A weak electric field splits an energy level of hydrogen into evenly spaced levels, with a spacing proportional to the force $f$ on the electron. Two effects disturb this pattern. Fine structure, which is relativistic, has a spread taken here at its zero-field size. The middle level also shifts in proportion to $f^2$. Perturbation theory gives both sizes. Divided by the spacing, in percent, they are

$$R=\frac{a}{f},\qquad Q=bf,$$

with $a$ and $b$ fixed for each shell $n$. Now $R<1$ requires $f>a$, and $Q<1$ requires $f<1/b$. The allowed forces therefore span a factor

$$\frac{1/b}{a}=\frac{1}{ab}=\frac{1}{RQ}.$$

Since $f$ cancels in $RQ$, one force is enough to predict the whole window.

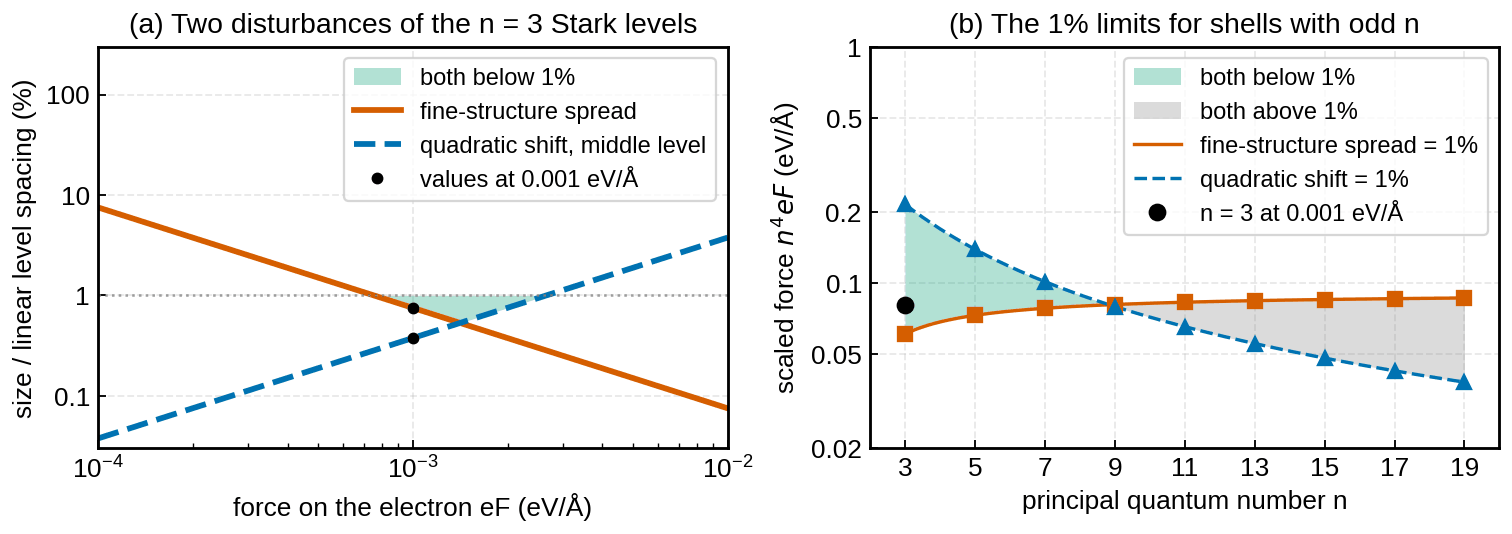

Multiply the heights of the two black points in (a). The product is about 0.29, which predicts a factor of about 3.5. In (b), at $n=3$, the triangle stands near 0.21 and the square near 0.06: again 3.5, as the scaling by $n^4$ cancels.

Inside this window the linear spacing is over a hundred times either disturbance. Weaker forces let fine structure past 1%; stronger ones, the quadratic shift. From $n=9$ on, the triangles lie below the squares, at first only just: there, no force keeps both below 1%.